## Appendix: Capture-emission density from four threshold readings

### Problem

A scaled In$_2$O$_3$ transistor with HfO$_2$ gate oxide is stressed for a time $t_s$ and then recovers for a time $t_r$. The readings of $\Delta V_{th}$ below, in mV, were made for this exercise and rounded. Their errors are taken as independent, with standard error $\sigma$ = 0.2 mV.

| | $t_r$ = 10⁻⁶ s | $t_r$ = 1 s |
|---|---|---|
| $t_s$ = 1 s | 20.1 | 6.7 |
| $t_s$ = 1000 s | 79.5 | 26.3 |

Let $V_{ij}$ be the reading at the $i$-th stress time and the $j$-th recovery time, and let $s$ and $q$ be the shorter stress and recovery times. The density on logarithmic axes is modelled as

$$G(t_c,t_e)=A\,(t_c/s)^a(t_e/q)^{-b},\qquad 0<a<1,\quad b>0,$$

for all capture times $t_c$ and emission times $t_e$. Find $a$, $b$ and $A$ with their standard errors.

### From readings to density

The traps are independent and first-order, and are empty before each stress. Stress drives their occupancy towards one, recovery towards zero. With $g$ the shift per unit $t_c$ and $t_e$,

$$\Delta V_{th}=\int_0^\infty\!\!\int_0^\infty g(t_c,t_e)\,(1-e^{-t_s/t_c})\,e^{-t_r/t_e}\,dt_c\,dt_e .$$

Put $G=t_ct_e\,g$ and $k(u)=u\,e^{-u}$. Differentiation gives

$$-t_st_r\frac{\partial^2\Delta V_{th}}{\partial t_s\,\partial t_r}=\iint G\,k(t_s/t_c)\,k(t_r/t_e)\,d\ln t_c\,d\ln t_e .$$

Each kernel has unit area on its logarithmic axis. If $G$ is nearly constant across both kernels, the right side is therefore close to $G(t_s,t_r)$, and

$$g(t_c,t_e)\simeq-\left.\frac{\partial^2\Delta V_{th}}{\partial t_s\,\partial t_r}\right|_{t_s=t_c,\;t_r=t_e}.$$

For the power-law model the first integral can be done in full:

$$\Delta V_{th}=\frac{A\,C}{ab}\left(\frac{t_s}{s}\right)^a\left(\frac{t_r}{q}\right)^{-b},\qquad C=\Gamma(1-a)\,\Gamma(1+b).$$

The mixed derivative thus yields $CG$, and division by $C$ removes the smoothing by the kernels.

### Solution

Let $L_s$ and $L_r$ be the logarithms of the ratios of the longer to the shorter stress and recovery times. Then

$$a=\frac{\ln(V_{21}/V_{11})}{L_s},\qquad b=\frac{\ln(V_{11}/V_{12})}{L_r},\qquad A=\frac{ab\,V_{11}}{C}.$$

The fourth reading tests the product form, which requires $\ln[V_{22}V_{11}/(V_{21}V_{12})]=0$. The data give −0.0076, smaller in magnitude than its standard error of 0.032.

### Errors

Write $\epsilon_{ij}=\delta V_{ij}/V_{ij}$. To first order,

$$\delta a=\frac{\epsilon_{21}-\epsilon_{11}}{L_s},\qquad \delta b=\frac{\epsilon_{11}-\epsilon_{12}}{L_r}.$$

With $\psi$ the digamma function, $\alpha=[1/a+\psi(1-a)]/L_s$ and $\beta=[1/b-\psi(1+b)]/L_r$, the logarithm of $A$ changes by

$$\delta\ln A=(1-\alpha+\beta)\,\epsilon_{11}+\alpha\,\epsilon_{21}-\beta\,\epsilon_{12}.$$

The errors are independent, so the squares of the terms add, with $\sigma/V_{ij}$ in place of $\epsilon_{ij}$:

- $a$ = 0.1991 ± 0.0015
- $b$ = 0.0795 ± 0.0023
- $A$ = 0.285 ± 0.009 mV per unit of $\ln t_c$ and of $\ln t_e$

Here $C$ = 1.117. Omitting it would shift $\ln A$ by 0.11, more than the standard error of 0.031 in $\ln A$.

The smoothing factor $C$ is plotted against $a$, with $b$ held at its fitted value of 0.0795. It rises ever more steeply with $a$. At the fitted $a$, marked by the vertical line, it already lies above the horizontal line $C=1$, on which the mixed derivative would give $G$ without correction.

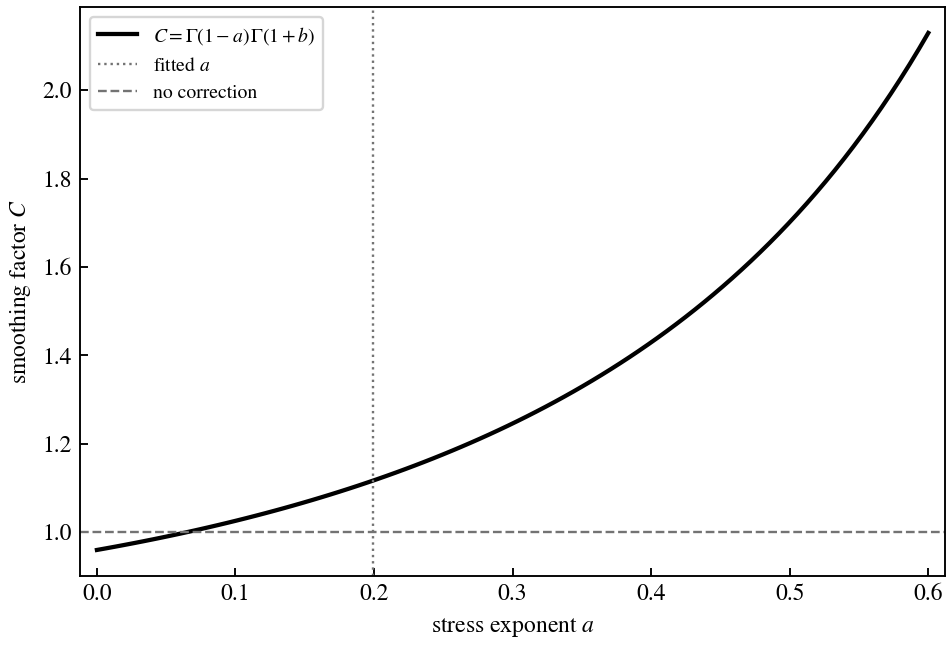

